# Limiting slopes of liquidus and solidus at a pure component: margin comments

**1. What is being claimed, and under which premises.** Component A melts at temperature $T_m$ with molar enthalpy of fusion $\Delta H>0$. A solute B is added at fixed pressure. Its mole fraction is $x_l$ in the liquid and $x_s$ in the solid that coexists with it. The claim concerns the starting slopes of the two boundaries at $x=0$:

$$m\equiv\frac{dT}{dx_l}\Big|_{0}=-\frac{RT_m^2}{\Delta H}(1-k),\qquad k\equiv\lim_{x_l\to0}\frac{x_s}{x_l}. \tag{1}$$

Four premises are used.

- Both components exchange freely between the two phases, so each has equal chemical potentials in them. The end of comment 8 and comments 9, 10 and 12 replace this premise by a solid of pure A.
- The coexistence curves start at the melting point of pure A: $T\to T_m$ and $x_s\to0$ as $x_l\to0$.
- The molar Gibbs energies $g_l(T)$ and $g_s(T)$ of pure liquid and pure solid A are differentiable at $T_m$.
- In each phase the dilute solute obeys
$$\mu_B=\mu_B^\circ(T)+RT\ln x+RT\ln\gamma(x,T), \tag{2}$$
where $\mu_B^\circ$ is continuous in $T$. As $x\to0$, both $\ln\gamma$ and $x\,\partial\ln\gamma/\partial x$ go to zero, uniformly for temperatures near $T_m$.

The reference $\mu_B^\circ$ belongs to infinite dilution in A. It may differ between the phases and contains the interaction of a lone B particle with its surroundings.

**2. Why the solvent term is $-RTx$ for any solute that obeys (2).** The solvent law need not be postulated separately, because it follows from (2). At constant temperature and pressure the Gibbs–Duhem equation reads

$$(1-x)\frac{\partial\mu_A}{\partial x}+x\frac{\partial\mu_B}{\partial x}=0 .$$

Differentiating (2) gives $\partial\mu_B/\partial x=RT(1/x+\partial\ln\gamma/\partial x)$. Multiplication by $x$ cancels the $1/x$, and therefore

$$\frac{\partial\mu_A}{\partial x}=-\frac{RT}{1-x}\left(1+x\frac{\partial\ln\gamma}{\partial x}\right).$$

The bracket tends to 1. Integration from $x=0$, where $\mu_A$ equals the pure-phase value $g$, yields

$$\mu_A=g(T)-RTx+o(x). \tag{3}$$

Here $o(x)$ denotes a remainder that vanishes faster than $x$. Uniformity in temperature is needed because $T$ changes along the coexistence curve while $x$ goes to zero. With it, (3) may be used at the moving temperature.

The coefficient of $x$ in (3) is the coefficient of $\ln x$ in (2), with its sign reversed. The reference $\mu_B^\circ$ has dropped out because it does not depend on $x$.

**3. The activity coefficient need not have a finite slope.** Premise (2) asks for $x\,\partial\ln\gamma/\partial x\to0$, which is weaker than a finite derivative of $\ln\gamma$. Take $\ln\gamma=-a\sqrt{x}$ with a constant $a>0$. Its derivative diverges at $x=0$, yet $x\,\partial\ln\gamma/\partial x=-\tfrac12a\sqrt{x}$ goes to zero. To leading order in each term,

$$\frac{\mu_A-g}{RT}=-\int_0^x\left(1-\frac a2\sqrt u\right)du=-x+\frac a3x^{3/2}.$$

The correction is of higher order than $x$. A square-root term therefore bends the liquidus near its start, but leaves the starting slope as it is.

**4. Where the enthalpy of fusion enters, and why heat capacities do not.** Define $\Delta g(T)=g_l(T)-g_s(T)$. Pure liquid and pure solid coexist at $T_m$, so $\Delta g(T_m)=0$. Since $\Delta g=\Delta H-T\Delta S$, the entropy of fusion at the melting point is $\Delta S=\Delta H/T_m$. The general relation $dg/dT=-S$ at fixed pressure then gives

$$\frac{d\Delta g}{dT}\Big|_{T_m}=-\frac{\Delta H}{T_m},\qquad
\Delta g(T)=\frac{\Delta H}{T_m}(T_m-T)+o(T-T_m). \tag{4}$$

Suppose the liquid and solid heat capacities differ by a constant $\Delta C_p$. Integrating the enthalpy and entropy from $T_m$ gives

$$\Delta g=\Delta H\left(1-\frac T{T_m}\right)+\Delta C_p\left(T-T_m-T\ln\frac T{T_m}\right).$$

At $T_m$ the second bracket vanishes together with its first derivative, $-\ln(T/T_m)$. Its second derivative is $-1/T_m$. The heat-capacity difference thus contributes $-\Delta C_p(T-T_m)^2/(2T_m)$ at leading order. It affects curvature and not the starting slope.

**5. The ratio $k$ comes from the other equilibrium condition.** Equality of $\mu_A$ is one equation, while $T$ and $x_s$ are two unknowns at given $x_l$. The second equation is equality of $\mu_B$. Inserting (2) for both phases gives

$$\ln\frac{x_s}{x_l}=\frac{\mu_{B,l}^\circ-\mu_{B,s}^\circ}{RT}+\ln\gamma_l-\ln\gamma_s .$$

In the limit the activity coefficients drop out and $T$ becomes $T_m$:

$$k=\exp\frac{\mu_{B,l}^\circ(T_m)-\mu_{B,s}^\circ(T_m)}{RT_m}. \tag{5}$$

Hence the limit in (1) exists and is positive and finite. A solute that is more comfortable in the liquid, in the sense $\mu_{B,l}^\circ<\mu_{B,s}^\circ$, has $k<1$. The opposite order gives $k>1$.

**6. The slope itself, without assuming that it exists.** Apply (3) to each phase and set $\mu_{A,l}=\mu_{A,s}$:

$$g_l-RTx_l+o(x_l)=g_s-RTx_s+o(x_s).$$

By (5), $x_s=kx_l+o(x_l)$, so the two remainders may be combined:

$$\Delta g(T)=RT(1-k)x_l+o(x_l). \tag{6}$$

Replace the left side by (4). On the right, $T\to T_m$, so changing $T$ into $T_m$ costs a term that is again $o(x_l)$. Thus

$$\frac{\Delta H}{T_m}(T_m-T)\,[1+o(1)]=RT_m(1-k)x_l+o(x_l).$$

The factor in square brackets tends to 1 and may be divided out. Division by $x_l$ gives

$$\frac{T-T_m}{x_l}\longrightarrow-\frac{RT_m^2}{\Delta H}(1-k),$$

which is (1). The quotient on the left is the difference quotient of the liquidus at $x_l=0$. Its convergence proves that the slope exists.

For $k\ne1$ the reciprocal quotients also converge: $x_l/(T-T_m)\to1/m$ and $x_s/(T-T_m)\to k/m$. Subtraction gives the difference form of the van 't Hoff relation,

$$\frac{dx_l}{dT}\Big|_{T_m}-\frac{dx_s}{dT}\Big|_{T_m}=-\frac{\Delta H}{RT_m^2}. \tag{7}$$

For $k=1$, equation (1) gives a horizontal liquidus. The separate derivatives in (7) are then not finite, so (1) is the form to use.

**7. Reciprocals, signs and the order of the two curves.** With temperature drawn upward and composition to the right, the visible slopes are $dT/dx$. Equation (7) subtracts their reciprocals. For $k\neq1$ the solidus slope follows from $x_s\simeq kx_l$:

$$m_s\equiv\frac{dT}{dx_s}\Big|_0=\frac mk=-\frac{RT_m^2}{\Delta H}\,\frac{1-k}{k}.$$

The two slopes have the same sign. Both curves fall if $k<1$, and both rise if $k>1$. Their difference is

$$m_s-m=-\frac{RT_m^2}{\Delta H}\,\frac{(1-k)^2}{k}<0 .$$

At equal small composition the solidus therefore lies below the liquidus in both cases. A sketch in which one curve rises from $T_m$ while the other falls contradicts the premises. So does a sketch with the solidus on top.

The formula also separates two influences. The factor $RT_m^2/\Delta H$ belongs to pure A and sets the scale. The factor $1-k$ belongs to the pair A and B and sets the sign.

**8. In what sense interactions drop out.** Consider a regular solution in each phase $j=l,s$, with interaction parameter $\Omega_j$ independent of temperature and composition:

$$\mu_{A,j}=g_j+RT\ln(1-x)+\Omega_jx^2,\qquad \mu_{B,j}=g_{B,j}+RT\ln x+\Omega_j(1-x)^2 .$$

These two expressions satisfy the Gibbs–Duhem equation. In $\mu_A$ the interaction appears first at order $x^2$, in accord with (3). In $\mu_B$ it survives at $x=0$, where $\mu_{B,j}^\circ=g_{B,j}+\Omega_j$. Equation (5) becomes

$$k=\exp\frac{g_{B,l}(T_m)-g_{B,s}(T_m)+\Omega_l-\Omega_s}{RT_m}. \tag{8}$$

So three statements have to be kept apart.

- The difference form (7) contains no interaction parameter.
- The slope (1) contains none once $k$ is given.
- If $k$ is not given, the slope depends on $\Omega_l-\Omega_s$ through (8).

Adding the same amount to both parameters leaves both starting slopes unchanged. Raising $\Omega_s$ alone lowers $k$, and for $k<1$ this makes the liquidus steeper. As $\Omega_s$ grows without bound, $k\to0$ and the slope tends to $-RT_m^2/\Delta H$.

An insoluble solute is the case in which the solid is taken as pure A. The condition on $\mu_B$ is then dropped, since the solid has no B to exchange. In (6) one sets $x_s=0$, and the slope is free of interaction parameters altogether.

**9. A solute that falls apart: what has to be counted.** Let one formula unit of an insoluble compound split in the liquid into $\nu$ particles, none of which is A. Species $i$ occurs $\nu_i$ times, with $\sum_i\nu_i=\nu$. Mix $n$ moles of compound with $n_A$ moles of A. The fraction of species $i$ among all particles is $y_i=\nu_in/(n_A+\nu n)$, and the total foreign fraction is $y=\nu n/(n_A+\nu n)$.

Let each species obey (2), with $y_i$ in place of $x$ and with $n\,d\ln\gamma_i/dn\to0$ along the path of increasing $n$. At fixed $n_A$ the Gibbs–Duhem equation is $n_A\,d\mu_A+\sum_i\nu_in\,d\mu_i=0$. From the definition of $y_i$,

$$\frac{d\ln y_i}{dn}=\frac1n-\frac{\nu}{n_A+\nu n}=\frac{n_A}{n(n_A+\nu n)} .$$

Inserting this and summing over the species gives

$$\frac{d\mu_A}{dn}=-\frac{RT\,\nu}{n_A+\nu n}-\frac{RT}{n_A}\sum_i\nu_i\,n\frac{d\ln\gamma_i}{dn}.$$

The first term integrates to $-RT\ln(1+\nu n/n_A)=RT\ln(1-y)$. The second contributes $o(n)$. Each independent species has supplied its own logarithm, and this is why the effects add.

Let the composition axis carry formula units, $x=n/(n_A+n)$. Eliminating $n$ gives

$$y=\frac{\nu x}{1+(\nu-1)x},\qquad \ln(1-y)=-\nu x+o(x). \tag{9}$$

The solid is pure A, so equilibrium reads $\Delta g=-RT\ln(1-y)+o(x)=RT\nu x+o(x)$. With (4),

$$m=\frac{dT}{dx}\Big|_0=-\frac{\nu RT_m^2}{\Delta H}. \tag{10}$$

If the axis carries the particle fraction $y$ instead, the slope is $-RT_m^2/\Delta H$, without $\nu$. The two statements describe the same curve. Using $y$ on the axis and $\nu$ in the formula would count the splitting twice.

**10. "Foreign" is part of the definition of $\nu$.** Let a compound A$_2$M dissolve in liquid A and split into atoms. It releases three atoms, but two of them are A and join the solvent. With $n$ moles of compound the foreign fraction is $n/(n_A+3n)$, whose leading term is $n/n_A$. Hence $\nu=1$. A compound DE made of two other elements has $\nu=2$ if it splits.

Incomplete splitting does not spoil the limit. Let a fraction $\alpha$ of the DE units be split, and let the dissociation obey the law of mass action with a constant $K>0$. To leading order in $x$ the fractions of D, E and intact DE are $\alpha x$, $\alpha x$ and $(1-\alpha)x$, so that

$$\frac{\alpha^2x}{1-\alpha}=K,\qquad \alpha=\frac{-K+\sqrt{K^2+4Kx}}{2x}\longrightarrow1\quad(x\to0).$$

The foreign particles per formula unit number $1+\alpha$, which tends to 2. Pairing reduces the count at finite $x$ and leaves the starting slope at its value for complete splitting. If the unit cannot split at all, $\nu=1$.

**11. Changing the composition axis to mass fraction.** For an undissociated solute with molar masses $M_A$ and $M_B$, the mass fraction is

$$w=\frac{xM_B}{xM_B+(1-x)M_A},\qquad \frac wx\to\frac{M_B}{M_A}.$$

The liquidus slope on a mass-fraction axis is therefore $dT/dw_l=m\,M_A/M_B$. The ratio $w_s/w_l$ tends to the same $k$, since the factor $M_B/M_A$ is common to both phases. Thus $k$ may be taken from either axis in this limit, but $m$ may not.

**12. Numerical illustration: a compound dissolved in a semiconductor melt.** A model elemental semiconductor A has an assumed melting temperature of 1700 K and an assumed enthalpy of fusion of 50 kJ/mol. A compound DE is added to its melt. The model assumes that DE splits completely into foreign atoms D and E, and that neither enters the crystal. Then $\nu=2$, and (10) gives

$m=-2RT_m^2/\Delta H=$ −961 K per unit mole fraction of DE.

For a given mole fraction $x=$ 0.001 of DE, the linear law puts the start of freezing below $T_m$ by

$-mx=$ 0.9612 K.

This can be compared with the model's full equilibrium condition. Assume $\Delta C_p=0$ and unit activity coefficients on the particle-fraction scale. For $\nu=2$, (9) gives $1-y=(1-x)/(1+x)$. With $L=-\ln(1-y)=\ln[(1+x)/(1-x)]$ and the depression $\theta=T_m-T$, equality of $\mu_A$ reads

$$\frac{\Delta H\,\theta}{T_m}=R(T_m-\theta)L,\qquad
\theta=\frac{RT_m^2L}{\Delta H+RT_mL}.$$

The result is $\theta=$ 0.9606 K, slightly less than the linear value. The expansion $L=2x+\tfrac23x^3+\dots$ has no quadratic term. The leading difference therefore comes from the term $RT_mL$ in the denominator, which records that equilibrium is reached at $T$ and not at $T_m$. As $x\to0$ this term vanishes beside $\Delta H$, and $\theta/x\to2RT_m^2/\Delta H$, the limiting slope with its sign reversed.

The plot below shows the temperature at which freezing starts, $T_m-\theta$, together with the linear law $T_m+mx$, for $T_m=$ 1700 K, $\Delta H=$ 50 kJ/mol, $\nu=2$, $\Delta C_p=0$ and unit activity coefficients. The two curves leave $T_m$ with the same slope. With increasing $x$ the full result runs increasingly above the straight line.

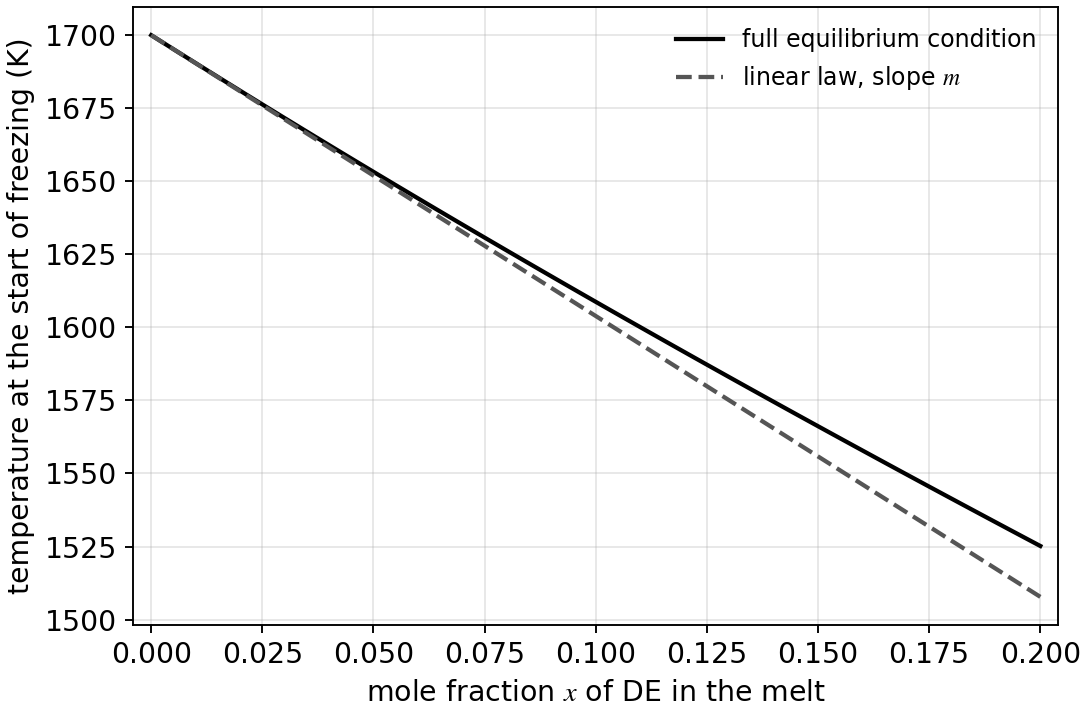

